\section*{Signals of a photoelastic-modulator ellipsometer}

\subsection*{Set-up and conventions}

An in situ ellipsometer on a GaAs epitaxy chamber sends polarized light onto the growing surface and analyses the reflected beam. The beam passes, in order, a polarizer, a photoelastic modulator, the sample, an analyzer and a detector. The task is to find what the detector delivers at zero frequency, at the modulator frequency $\omega$ and at $2\omega$, and to choose the modulation amplitude that makes these signals easy to invert.

The optical fields have the time factor $e^{+i\Omega t}$, so a positive phase is an advance and an absorbing medium has the dielectric function $\varepsilon_1-i\varepsilon_2$ with $\varepsilon_2>0$. The unit vectors $\hat p$ (in the plane of incidence), $\hat s$ (normal to it) and the propagation direction form a right-handed triple for both beams. The sample is isotropic, with
\begin{equation}
\frac{r_p}{r_s}=\tan\psi\,e^{i\Delta},\qquad 0<\psi<\frac{\pi}{2}.
\label{rho}
\end{equation}
The polarizer and the analyzer both transmit along $(\hat p+\hat s)/\sqrt2$, each in the basis of its own beam. The modulator axes lie along $\hat p$ and $\hat s$, and it advances $s$ relative to $p$ by
\begin{equation}
\delta(t)=M\sin\theta,\qquad \theta=\omega t .
\label{delta}
\end{equation}
The amplitude $M$ is in radians. Angle brackets denote the average over one period of $\theta$. The three measured signals are defined with their signs as
\begin{equation}
V_0=\langle I\rangle,\qquad V_1=2\langle I\sin\theta\rangle,\qquad V_2=2\langle I\cos2\theta\rangle .
\label{lockin}
\end{equation}
Two abbreviations carry the sample information:
\begin{equation}
S=\sin2\psi\,\sin\Delta,\qquad C=\sin2\psi\,\cos\Delta .
\label{SC}
\end{equation}
The Bessel functions are defined for integer $n\ge0$ by
\begin{equation}
J_n(M)=\sum_{k=0}^{\infty}\frac{(-1)^k}{k!\,(n+k)!}\left(\frac M2\right)^{2k+n}.
\label{bessel}
\end{equation}

The result to be derived is
\begin{equation}
V_0=\bar I\,[1+J_0(M)\,C],\qquad V_1=2\bar I J_1(M)\,S,\qquad V_2=2\bar I J_2(M)\,C ,
\label{result}
\end{equation}
where $\bar I$ is proportional to the mean of the $p$ and $s$ reflectances. At the first positive zero of $J_0$, $M_0=2.405$ rad, the term in $C$ leaves $V_0$. The DC level is then $\bar I$, which still contains the mean reflectance.

\subsection*{Route 1: field amplitudes and a generating function}

\paragraph{Intensity.} Let $I_{\rm in}$ be the intensity behind the polarizer. The two field components there are equal, each $\sqrt{I_{\rm in}/2}$. The modulator multiplies them by $e^{-i\delta/2}$ and $e^{+i\delta/2}$, and the sample by $r_p$ and $r_s$. The analyzer projects on $(\hat p+\hat s)/\sqrt2$, which gives the amplitude
\begin{equation}
E=\frac{\sqrt{I_{\rm in}}}{2}\left(r_p e^{-i\delta/2}+r_s e^{i\delta/2}\right).
\end{equation}
Its squared modulus is
\begin{equation}
I=\frac{I_{\rm in}}{4}\left[|r_p|^2+|r_s|^2+2|r_p||r_s|\cos(\Delta-\delta)\right].
\end{equation}
From (\ref{rho}), $2|r_p||r_s|/(|r_p|^2+|r_s|^2)=2\tan\psi/(1+\tan^2\psi)=\sin2\psi$. Hence
\begin{equation}
I=\bar I\,[1+\sin2\psi\cos(\Delta-M\sin\theta)],\qquad
\bar I=\frac{I_{\rm in}}{4}\left(|r_p|^2+|r_s|^2\right).
\label{intensity}
\end{equation}

\paragraph{Expansion.} For $u\neq0$, multiply two exponential series:
\begin{equation}
e^{Mu/2}\,e^{-M/(2u)}=\sum_{j,k\ge0}\frac{(-1)^k}{j!\,k!}\left(\frac M2\right)^{j+k}u^{\,j-k}.
\end{equation}
For $n\ge0$ the coefficient of $u^n$ comes from $j=n+k$, and it equals (\ref{bessel}). The left side does not change under $u\to-1/u$, so the coefficient of $u^{-n}$ is $(-1)^nJ_n$. Denote it $J_{-n}$. With $u=e^{i\theta}$ the exponent is $iM\sin\theta$, and therefore
\begin{equation}
e^{iM\sin\theta}=\sum_{n=-\infty}^{\infty}J_n(M)\,e^{in\theta}.
\label{ja}
\end{equation}
Take the complex conjugate, multiply by $e^{i\Delta}$ and keep the real part:
\begin{equation}
\cos(\Delta-M\sin\theta)=\sum_{n=-\infty}^{\infty}J_n(M)\cos(\Delta-n\theta).
\end{equation}
Now join the terms $n$ and $-n$. For even $n$ the two cosines add to $2\cos\Delta\cos n\theta$. For odd $n$ they subtract to $2\sin\Delta\sin n\theta$. The intensity becomes
\begin{equation}
\frac{I}{\bar I}=1+J_0C+2\sum_{m=1}^{\infty}J_{2m}\,C\cos2m\theta
+2\sum_{m=0}^{\infty}J_{2m+1}\,S\sin(2m+1)\theta .
\label{series}
\end{equation}
The sines and cosines are orthogonal over a period, so the averages (\ref{lockin}) pick out the constant and the coefficients of $\sin\theta$ and $\cos2\theta$. These are the three signals in (\ref{result}). Setting $J_0(M_0)=0$ gives $V_0=\bar I$.

\subsection*{Route 2: Stokes parameters and a differential equation}

\paragraph{Intensity.} This route follows intensities. Define
\begin{equation}
s_0=|E_p|^2+|E_s|^2,\quad s_1=|E_p|^2-|E_s|^2,\quad s_2+is_3=2E_pE_s^{*}.
\end{equation}
Behind the polarizer $(s_0,s_1,s_2,s_3)=I_{\rm in}(1,0,1,0)$. The modulator leaves $s_0$ and $s_1$ unchanged and multiplies $s_2+is_3$ by $e^{-i\delta}$. The light on the sample is therefore $I_{\rm in}(1,0,\cos\delta,-\sin\delta)$.

The sample acts through the matrix
\begin{equation}
R\left(\begin{array}{cccc}
1&-N&0&0\\ -N&1&0&0\\ 0&0&C&-S\\ 0&0&S&C
\end{array}\right),\qquad R=\frac{|r_p|^2+|r_s|^2}{2},\quad N=\cos2\psi .
\label{mueller}
\end{equation}
The upper block follows from scaling $|E_p|^2$ by $|r_p|^2$ and $|E_s|^2$ by $|r_s|^2$. The lower block follows because $s_2+is_3$ is multiplied by $r_pr_s^{*}=R\sin2\psi\,e^{i\Delta}=R(C+iS)$. Since $s_1=0$ at the sample, $N$ does not enter the reflected $s_0$. The analyzer transmits $(s_0+s_2)/2$, so
\begin{equation}
I=\bar I\,[1+C\cos(M\sin\theta)+S\sin(M\sin\theta)],\qquad \bar I=\frac{I_{\rm in}R}{2}.
\label{stokesI}
\end{equation}

\paragraph{Averages.} Put (\ref{stokesI}) into (\ref{lockin}). Every average whose integrand is odd under $\theta\to-\theta$ vanishes. What remains is
\begin{equation}
V_0=\bar I(1+A_0C),\qquad V_1=\bar I A_1S,\qquad V_2=\bar I A_2C,
\label{VA}
\end{equation}
with three functions of $M$:
\begin{equation}
A_0=\langle\cos(M\sin\theta)\rangle,\quad
A_1=2\langle\sin\theta\,\sin(M\sin\theta)\rangle,\quad
A_2=2\langle\cos2\theta\,\cos(M\sin\theta)\rangle .
\end{equation}
All three follow from $A_0$. Let a prime denote $d/dM$. Differentiation under the average gives
\begin{equation}
A_0'=-\langle\sin\theta\sin(M\sin\theta)\rangle=-\frac{A_1}{2},\qquad
A_0''=-\langle\sin^2\theta\cos(M\sin\theta)\rangle .
\label{derivs}
\end{equation}
Integrate the first average by parts, with $\sin\theta$ as the derivative of $-\cos\theta$. The boundary terms cancel over a full period, so
\begin{equation}
-A_0'=M\langle\cos^2\theta\cos(M\sin\theta)\rangle=M(A_0+A_0'').
\end{equation}
Thus $A_0$ obeys
\begin{equation}
MA_0''+A_0'+MA_0=0,\qquad A_0(0)=1 .
\label{ode}
\end{equation}
Averaging the cosine series term by term shows that $A_0=\sum_k a_kM^{2k}$ with $a_0=1$. Equation (\ref{ode}) requires $(2k)^2a_k=-a_{k-1}$, hence $a_k=(-1)^k/[4^k(k!)^2]$. By (\ref{bessel}), $A_0=J_0$.

Differentiating the series (\ref{bessel}) for $n=0$ gives $J_0'=-J_1$, so (\ref{derivs}) yields $A_1=2J_1$. For the last function use $\cos2\theta=1-2\sin^2\theta$ and then (\ref{ode}):
\begin{equation}
A_2=2A_0+4A_0''=-2A_0-\frac{4A_0'}{M}=2\left(\frac{2J_1}{M}-J_0\right)=2J_2 .
\label{A2}
\end{equation}
The final step compares powers in (\ref{bessel}): the term $k$ of $2J_1/M-J_0$ has the factor $1-(k+1)=-k$, and shifting $k$ by one gives the series of $J_2$. Inserting $A_0$, $A_1$ and $A_2$ in (\ref{VA}) reproduces (\ref{result}), and the zero of $J_0$ again removes $C$ from $V_0$.

\subsection*{What each route assumes}

Both routes assume ideal polarizers at the stated azimuths, a lossless modulator with purely sinusoidal retardation, and no other birefringent element in the path. The sample does not mix $p$ and $s$. The detector is linear with equal gain for the three signals, and $\bar I$, $\psi$ and $\Delta$ are constant during the average. Neither route assumes that $M$ is small.

Route 1 also assumes one pair $r_p,r_s$ for the whole detected beam, because it adds field amplitudes before squaring. Its mathematical input is the absolutely convergent double series, which delivers all harmonics at once.

Route 2 needs the matrix (\ref{mueller}) alone. Suppose the spot covers patches $j$ whose intensities add at the detector, with equal illumination per patch. The matrices then add, and (\ref{result}) keeps its form with
\begin{equation}
C=\frac{\sum_jR_jC_j}{\sum_jR_j},\qquad S=\frac{\sum_jR_jS_j}{\sum_jR_j}.
\end{equation}
The DC level is still free of $C$ at $M_0$, but $C$ and $S$ are now averages over the patches, weighted by $R_j$. The mathematical input is differentiation under the integral and integration by parts, both allowed because the integrand is smooth and periodic.

\subsection*{Working at the Bessel zero}

Form the ratios $v_1=V_1/V_0$ and $v_2=V_2/V_0$. A common factor in $I$, such as a change of lamp power or of window transmission between readings, cancels in them. For general $M$, (\ref{result}) gives
\begin{equation}
C=\frac{v_2}{2J_2-J_0v_2},\qquad S=\frac{v_1(1+J_0C)}{2J_1}.
\label{general}
\end{equation}
So $v_2$ is a nonlinear function of $C$, and $v_1$ depends on both $S$ and $C$. At $M_0$ the couplings vanish. Equation (\ref{A2}) also gives $J_2(M_0)=2J_1(M_0)/M_0$, and therefore
\begin{equation}
S=\frac{v_1}{2J_1(M_0)},\qquad C=\frac{M_0v_2}{4J_1(M_0)},\qquad \tan\Delta=\frac{2v_1}{M_0v_2}.
\label{invert}
\end{equation}
The two scale factors are $2J_1(M_0)=1.038$ and $2J_2(M_0)=0.8635$. The signs of $v_1$ and $v_2$ fix the quadrant of $\Delta$. The angle $\psi$ follows from $\sin2\psi=\sqrt{S^2+C^2}$, which does not distinguish $\psi$ from $\pi/2-\psi$.

The coefficient $J_0$ passes through zero at $M_0$, between the first maxima of $2J_1$ and $2J_2$, so both modulated signals keep large scale factors there. The three curves give, as functions of $M$, the factors that multiply $C$ in $V_0/\bar I$, $S$ in $V_1/\bar I$ and $C$ in $V_2/\bar I$; they are the same for every sample.

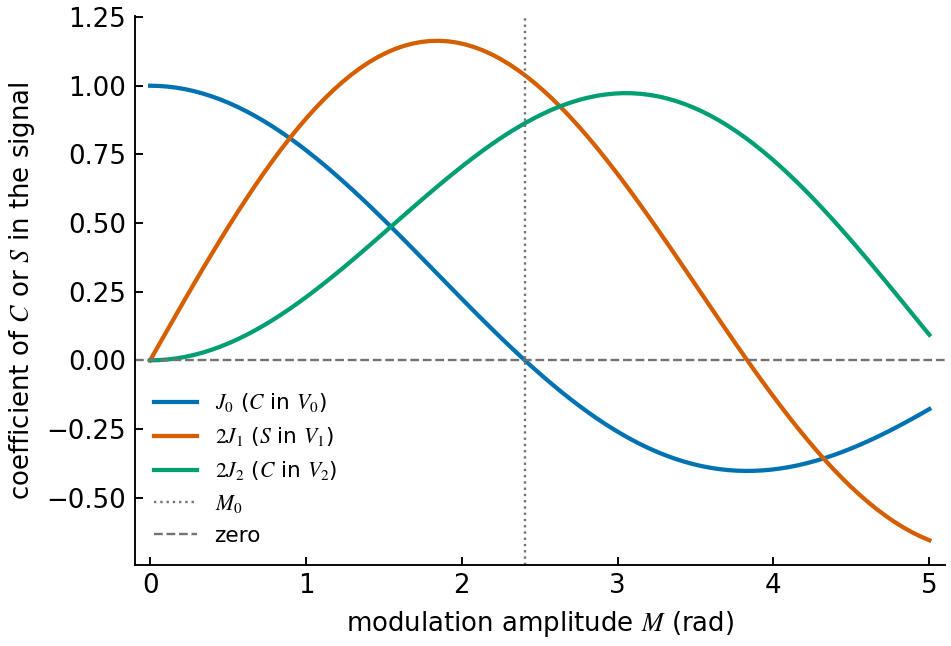

\paragraph{Finding the drive level.} Turn the analyzer to $(\hat p-\hat s)/\sqrt2$. The interference term changes sign, so the two DC levels $V_0^{+}$ and $V_0^{-}$ satisfy
\begin{equation}
\frac{V_0^{+}-V_0^{-}}{V_0^{+}+V_0^{-}}=J_0(M)\,C .
\label{balance}
\end{equation}
This holds if the detection gain, $\bar I$, $M$, $\psi$ and $\Delta$ are the same for both analyzer positions. On a sample with $C\neq0$, raise the drive from zero until the two levels first agree. Then $M=M_0$. At a vacuum wavelength of 600 nm this amplitude is a peak optical path difference $M_0\lambda/2\pi$ of 230 nm.

\paragraph{Worked example.} Take a model absorbing semiconductor surface as a stand-in for the growing layer, with assumed $\varepsilon_1=16$ and $\varepsilon_2=4$, at an angle of incidence $\phi=70^\circ$. With $q=\sqrt{\varepsilon-\sin^2\phi}$ (positive real part) and $\varepsilon=\varepsilon_1-i\varepsilon_2$, the Fresnel coefficients are
\begin{equation}
r_p=\frac{\varepsilon\cos\phi-q}{\varepsilon\cos\phi+q},\qquad
r_s=\frac{\cos\phi-q}{\cos\phi+q}.
\end{equation}
They give $\psi=12.39^\circ$ and $\Delta=163.64^\circ$. At $M_0$ the model signals are $v_1=0.123$ and $v_2=-0.347$.

Now let the drive be wrong by a fraction 0.02 in either direction while the operator still inverts with (\ref{invert}), choosing $\psi<\pi/4$. The signals follow from (\ref{result}) at the actual $M$.

\begin{center}
\begin{tabular}{lccc}
Drive & $V_0/\bar I$ & apparent $\psi$ (deg) & apparent $\Delta$ (deg)\\ \hline
low & 0.9899 & 12.32 & 163.05\\
$M_0$ & 1.0000 & 12.39 & 163.64\\
high & 1.0099 & 12.45 & 164.22
\end{tabular}
\end{center}

To first order in $M-M_0$, the DC column follows from the slope at the operating point,
\begin{equation}
\left.\frac{1}{\bar I}\frac{dV_0}{dM}\right|_{M_0}=-J_1(M_0)\,C .
\end{equation}
Here $C<0$, so $V_0$ rises with the drive. The shifts in apparent $\psi$ and $\Delta$ come from the drive alone, since the model surface is the same in all three rows. In a growth run, a drift of the drive would therefore appear as a change of the layer. Repeating the balance test (\ref{balance}) before the run sets $M$ to $M_0$ without prior knowledge of $\psi$ or $\Delta$, provided $C\neq0$.